\appendix
\section{Orientation count and $g$-factor branches of a trigonal defect}

\subsection{Premises and conventions}

The system is a model of phosphorus--vacancy pairs in silicon, which has the diamond structure. Its premises are as follows.

(i) A phosphorus atom occupies one of the four sites next to a vacancy. The other three neighbours of the vacancy are silicon atoms. Two of them share a reconstructed bond, and the third carries the unpaired electron, with spin $S=1/2$. There are three such configurations, $i=1,2,3$, one for each silicon atom that can carry the spin.

(ii) The bond switches at a rate $k$ from each configuration to each of the other two. A switch leaves the spin state unchanged. Other spin relaxation and hyperfine coupling are left out of the model.

(iii) In configuration $i$ the spin Hamiltonian is
\begin{equation}
H_i=\mu_B\,\mathbf B^{T}\mathsf g_i\,\mathbf S ,
\label{eq:Hi}
\end{equation}
where $\mathsf g_i$ is a real symmetric tensor, $\mathbf S$ is dimensionless and $\mathbf B=B\,\mathbf n$ with $|\mathbf n|=1$.

(iv) The phosphorus atom does not change its site during the measurement. The phosphorus--vacancy axes are equally populated, and each centre contributes the same area to the absorption spectrum. Line intensities are then proportional to numbers of centres.

The unit vectors from a vacancy to its four neighbours, in cubic axes, are
\begin{equation}
\begin{aligned}
\mathbf a_1&=\tfrac{1}{\sqrt3}(1,1,1), & \mathbf a_2&=\tfrac{1}{\sqrt3}(1,-1,-1),\\
\mathbf a_3&=\tfrac{1}{\sqrt3}(-1,1,-1), & \mathbf a_4&=\tfrac{1}{\sqrt3}(-1,-1,1).
\end{aligned}
\label{eq:axes}
\end{equation}
They satisfy $\mathbf a_j\cdot\mathbf a_l=-1/3$ for $j\neq l$. In the sum of the four dyads the off-diagonal entries cancel and each diagonal entry is $4/3$, so that
\begin{equation}
\sum_{j=1}^{4}\mathbf a_j\mathbf a_j^{T}=\tfrac43\,\mathsf 1 .
\label{eq:complete}
\end{equation}

\subsection{Orientation count}

The point group of the vacancy site before the pair is formed and distorted is $T_d$, of order 24. The number of equivalent orientations of a defect is the order of this group divided by the order of the subgroup that leaves the defect unchanged.

A frozen configuration is specified by two different neighbours: the phosphorus atom and the silicon atom that carries the spin. The operations that keep both in place are the identity and the reflection in the plane through the vacancy and these two atoms. Hence there are $24/2=12$ frozen configurations.

If the three bond configurations are averaged, the phosphorus direction alone remains. It is kept by the group $C_{3v}$, of order 6, which leaves $24/6=4$ orientations. A vacancy on the other sublattice has neighbours in the directions $-\mathbf a_j$. Inversion leaves a $g$ tensor unchanged, so these centres fall on the same four axes.

\subsection{Average over fast bond switching}

Write $H_i=\hbar\,\boldsymbol\Omega_i\cdot\mathbf S$ with $\boldsymbol\Omega_i=(\mu_B B/\hbar)\,\mathsf g_i\mathbf n$. The Heisenberg equation and the spin commutators give $d\mathbf S/dt=\boldsymbol\Omega_i\times\mathbf S$. Let $\mathbf m_i$ be the contribution of configuration $i$ to the mean spin, and let $\mathbf m=\sum_i\mathbf m_i$. With switching,
\begin{equation}
\frac{d\mathbf m_i}{dt}=\boldsymbol\Omega_i\times\mathbf m_i+k\sum_{j\ne i}(\mathbf m_j-\mathbf m_i)
=\boldsymbol\Omega_i\times\mathbf m_i-3k\,\mathbf d_i ,
\qquad \mathbf d_i=\mathbf m_i-\tfrac13\mathbf m .
\label{eq:switch}
\end{equation}
Since $\sum_i\mathbf d_i=0$, the sum over $i$ is
\begin{equation}
\frac{d\mathbf m}{dt}=\bar{\boldsymbol\Omega}\times\mathbf m+\sum_i\boldsymbol\Omega_i\times\mathbf d_i ,
\qquad \bar{\boldsymbol\Omega}=\tfrac13\sum_i\boldsymbol\Omega_i .
\label{eq:total}
\end{equation}

The second term vanishes in the limit of fast switching. To show this, take the scalar product of \eqref{eq:switch} with $2\mathbf m_i$ and sum:
\begin{equation}
\frac{d}{dt}\sum_i|\mathbf m_i|^2=-2k\Big(3\sum_i|\mathbf m_i|^2-|\mathbf m|^2\Big)=-6k\sum_i|\mathbf d_i|^2\le0 .
\end{equation}
Each $|\mathbf m_i|$ therefore stays below or equal to $N$, where $N^2=\sum_i|\mathbf m_i(0)|^2$. The differences obey
\begin{equation}
\frac{d\mathbf d_i}{dt}=-3k\,\mathbf d_i+\boldsymbol\Omega_i\times\mathbf m_i-\tfrac13\sum_j\boldsymbol\Omega_j\times\mathbf m_j .
\end{equation}
With $\Omega_m$ the largest $|\boldsymbol\Omega_i|$, the last two terms together have a length of at most $2\Omega_mN$. Integration gives
\begin{equation}
|\mathbf d_i(t)|\le|\mathbf d_i(0)|\,e^{-3kt}+\frac{2\Omega_mN}{3k}.
\end{equation}
The time integral of this bound over any finite interval tends to zero as $k\to\infty$ at fixed $\boldsymbol\Omega_i$. The extra term in \eqref{eq:total} then has no effect on $\mathbf m$, because the remaining rotation preserves lengths. In this limit the spin precesses about $\bar{\boldsymbol\Omega}$, as it would under the mean Hamiltonian
\begin{equation}
\bar H=\mu_B\,\mathbf B^{T}\bar{\mathsf g}\,\mathbf S,\qquad
\bar{\mathsf g}=\tfrac13(\mathsf g_1+\mathsf g_2+\mathsf g_3).
\label{eq:Hbar}
\end{equation}

\subsection{Axial form of the averaged tensor}

Let $\mathbf a$ be the phosphorus--vacancy axis and $\mathsf R$ the rotation by $2\pi/3$ about it. This rotation permutes the three silicon neighbours, so the three tensors are $\mathsf g_1$, $\mathsf R\mathsf g_1\mathsf R^{T}$ and $\mathsf R^{T}\mathsf g_1\mathsf R$. Their mean satisfies $\mathsf R\bar{\mathsf g}=\bar{\mathsf g}\mathsf R$.

From $\mathsf R\mathbf a=\mathbf a$ it follows that $\mathsf R(\bar{\mathsf g}\mathbf a)=\bar{\mathsf g}\mathbf a$. A vector unchanged by $\mathsf R$ lies along $\mathbf a$, so $\mathbf a$ is an eigenvector of $\bar{\mathsf g}$. Call its eigenvalue $g_\parallel$. Because $\bar{\mathsf g}$ is symmetric, it has a further eigenvector $\mathbf e$ perpendicular to $\mathbf a$, with eigenvalue $g_\perp$. The vector $\mathsf R\mathbf e$ is an eigenvector with the same eigenvalue, and $\mathbf e$ and $\mathsf R\mathbf e$ span the perpendicular plane. Hence
\begin{equation}
\bar{\mathsf g}=g_\perp\mathsf 1+(g_\parallel-g_\perp)\,\mathbf a\mathbf a^{T}.
\label{eq:axial}
\end{equation}
The rotations change neither the trace nor the element along $\mathbf a$, which gives
\begin{equation}
g_\parallel=\mathbf a^{T}\mathsf g_1\mathbf a,\qquad
g_\perp=\tfrac12\left(\operatorname{tr}\mathsf g_1-\mathbf a^{T}\mathsf g_1\mathbf a\right).
\label{eq:parperp}
\end{equation}

\subsection{The angular formula}

For a real vector $\mathbf v$ and spin $1/2$, $(\mathbf v\cdot\mathbf S)^2=|\mathbf v|^2/4$, and $\mathbf v\cdot\mathbf S$ has zero trace. Its eigenvalues are $\pm|\mathbf v|/2$. With $\mathbf v=\bar{\mathsf g}\mathbf n$, the two levels of \eqref{eq:Hbar} differ by $\mu_BB\,|\bar{\mathsf g}\mathbf n|$. The resonance condition at microwave frequency $\nu$ is thus
\begin{equation}
h\nu=g\,\mu_BB,\qquad g=|\bar{\mathsf g}\mathbf n| .
\label{eq:res}
\end{equation}
Let $\theta$ be the angle between $\mathbf n$ and $\mathbf a$. Equation \eqref{eq:axial} gives
\begin{equation}
\bar{\mathsf g}\mathbf n=g_\parallel\cos\theta\,\mathbf a+g_\perp(\mathbf n-\cos\theta\,\mathbf a).
\end{equation}
The two parts are perpendicular, and the vector in brackets has length $\sin\theta$. Therefore
\begin{equation}
g^2=g_\parallel^2\cos^2\theta+g_\perp^2\sin^2\theta .
\label{eq:g2}
\end{equation}

\subsection{Branches in the cubic crystal}

From here on $g_\parallel$ and $g_\perp$ are positive and unequal. Two orientations then give the same line if and only if their values of $c_j=(\mathbf n\cdot\mathbf a_j)^2$ agree. For $\mathbf n=(n_1,n_2,n_3)$ the axes \eqref{eq:axes} give
\begin{equation}
\begin{aligned}
c_1-c_2&=\tfrac43n_1(n_2+n_3), & c_3-c_4&=\tfrac43n_1(n_3-n_2),\\
c_1-c_3&=\tfrac43n_2(n_1+n_3), & c_2-c_4&=\tfrac43n_2(n_3-n_1),\\
c_1-c_4&=\tfrac43n_3(n_1+n_2), & c_2-c_3&=\tfrac43n_3(n_2-n_1).
\end{aligned}
\label{eq:diff}
\end{equation}
A difference vanishes when $\mathbf n$ lies in a suitable $\{100\}$ or $\{110\}$ plane. Outside all these planes there are four lines of equal intensity.

Now rotate the field in the $(1\bar10)$ plane, with $\varphi$ measured from $[001]$:
\begin{equation}
\mathbf n=\left(\tfrac{1}{\sqrt2}\sin\varphi,\ \tfrac{1}{\sqrt2}\sin\varphi,\ \cos\varphi\right).
\end{equation}
The scalar products with the four axes give
\begin{equation}
c_1=\tfrac13(\cos\varphi+\sqrt2\sin\varphi)^2,\quad
c_2=c_3=\tfrac13\cos^2\varphi,\quad
c_4=\tfrac13(\cos\varphi-\sqrt2\sin\varphi)^2 .
\label{eq:plane}
\end{equation}
At a general angle in this plane there are three branches with intensities $1:2:1$. They merge further at the three principal directions.

\emph{Field along $[001]$, equivalent to $[100]$.} Here $\varphi=0$ and every $c_j=1/3$. There is one line, with
\begin{equation}
g_{100}^2=\tfrac13\left(g_\parallel^2+2g_\perp^2\right).
\label{eq:b100}
\end{equation}

\emph{Field along $[111]$.} Here $\cos\varphi=1/\sqrt3$ and $\sin\varphi=\sqrt{2/3}$, so $c_1=1$ and $c_2=c_3=c_4=1/9$. There are two lines in the ratio $1:3$, with
\begin{equation}
g_{111}^{(1)}=g_\parallel,\qquad
\big(g_{111}^{(3)}\big)^2=\tfrac19\left(g_\parallel^2+8g_\perp^2\right).
\label{eq:b111}
\end{equation}
The superscript gives the number of axes in the branch.

\emph{Field along $[110]$.} Here $\varphi=\pi/2$, so $c_1=c_4=2/3$ and $c_2=c_3=0$. There are two lines in the ratio $1:1$, with
\begin{equation}
\big(g_{110}^{(2a)}\big)^2=\tfrac13\left(2g_\parallel^2+g_\perp^2\right),\qquad
g_{110}^{(2b)}=g_\perp .
\label{eq:b110}
\end{equation}

A sum rule connects the three cases. Equation \eqref{eq:complete} gives $\sum_jc_j=4/3$ for every field direction, and \eqref{eq:g2} then yields
\begin{equation}
\frac14\sum_{j=1}^{4}g_j^2=\tfrac13\left(g_\parallel^2+2g_\perp^2\right)=g_{100}^2 .
\label{eq:sum}
\end{equation}
The intensity-weighted mean of $g^2$ is the same for all field directions.

\subsection{Numerical illustration: switching phosphorus--vacancy pairs}

Take a pair with its phosphorus atom along $\mathbf a_1$. In each frozen configuration let the tensor be axial about the dangling bond of the silicon atom that carries the spin. The three bond axes are $\mathbf b_i=\mathbf a_2,\mathbf a_3,\mathbf a_4$, and
\begin{equation}
\mathsf g_i=g_{d\perp}\mathsf 1+(g_{d\parallel}-g_{d\perp})\,\mathbf b_i\mathbf b_i^{T}.
\end{equation}
Since $(\mathbf a_1\cdot\mathbf b_i)^2=1/9$ and $\operatorname{tr}\mathsf g_i=2g_{d\perp}+g_{d\parallel}$, equation \eqref{eq:parperp} gives
\begin{equation}
g_\parallel=g_{d\perp}+\tfrac19(g_{d\parallel}-g_{d\perp}),\qquad
g_\perp=g_{d\perp}+\tfrac49(g_{d\parallel}-g_{d\perp}).
\label{eq:avg}
\end{equation}
Subtraction shows what the switching does to the anisotropy:
\begin{equation}
g_\parallel-g_\perp=-\tfrac13\,(g_{d\parallel}-g_{d\perp}).
\label{eq:reverse}
\end{equation}
It is reduced to a third and changes sign.

The assumed dangling-bond values are $g_{d\parallel}=2.001$ and $g_{d\perp}=2.010$. The microwave frequency is 9.5 GHz, and the limit of fast switching is taken. Equation \eqref{eq:avg} gives $g_\parallel=2.0090$ and $g_\perp=2.0060$. The branches follow from \eqref{eq:b100}--\eqref{eq:b110}, and their resonance fields from $B=h\nu/(g\mu_B)$.

\begin{center}
\begin{tabular}{lcccc}
\hline
Field direction & Axes in branch & $\cos^2\theta$ & $g$ & $B$ (mT)\\
\hline
$[100]$ & 4 & $1/3$ & 2.0070 & 338.19\\
$[111]$ & 1 & $1$ & 2.0090 & 337.86\\
$[111]$ & 3 & $1/9$ & 2.0063 & 338.31\\
$[110]$ & 2 & $2/3$ & 2.0080 & 338.02\\
$[110]$ & 2 & $0$ & 2.0060 & 338.36\\
\hline
\end{tabular}
\end{center}

For the field along $[111]$ the weaker line lies 0.449 mT below the stronger one. Along $[110]$ the two equal lines are 0.337 mT apart.

The field angle $\varphi$ runs from $[001]$ to $[110]$ in the $(1\bar10)$ plane, and the resonance fields of the three branches are plotted against it in the limit of fast switching, with $\nu=9.5$ GHz, $g_\parallel=2.0090$ and $g_\perp=2.0060$ held fixed. All branches start from one line at $[001]$. At $[111]$ the $\mathbf a_1$ branch reaches its lowest field while the other two cross, and at $[110]$ the $\mathbf a_1$ and $\mathbf a_4$ branches meet.

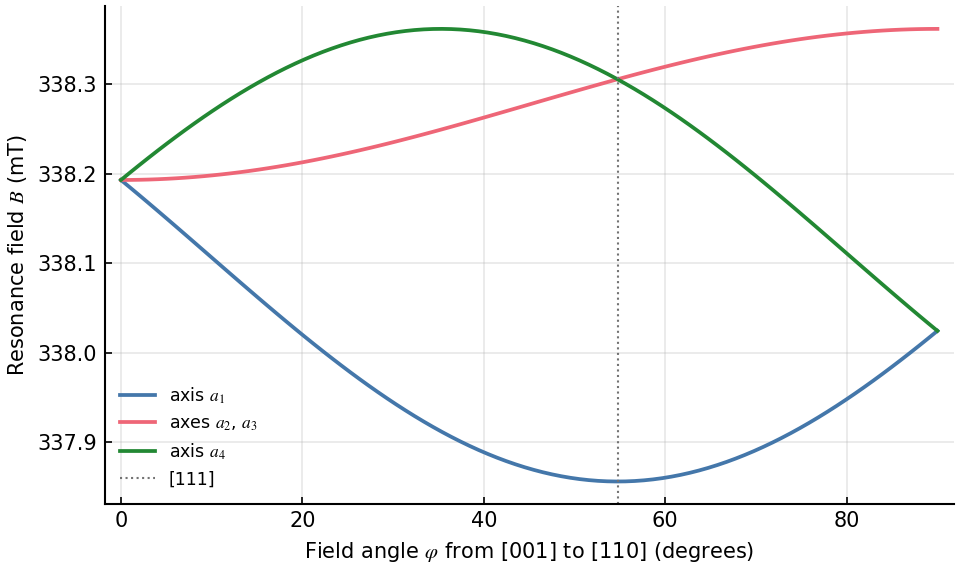

The frozen limit, $k\to0$, provides a comparison. Each of the four dangling-bond axes then belongs to three of the 12 configurations. With equal populations and the field along $[111]$, the intensities are $3:9$, which is again $1:3$. The weaker line now has $g=g_{d\parallel}$, and the stronger one has $g^2=(g_{d\parallel}^2+8g_{d\perp}^2)/9$. Their fields are 339.21 mT and 337.86 mT, so the weaker line lies 1.351 mT above the stronger one. In this model the intensity ratio is the same in both limits, while the order of the two lines reverses, as \eqref{eq:reverse} requires.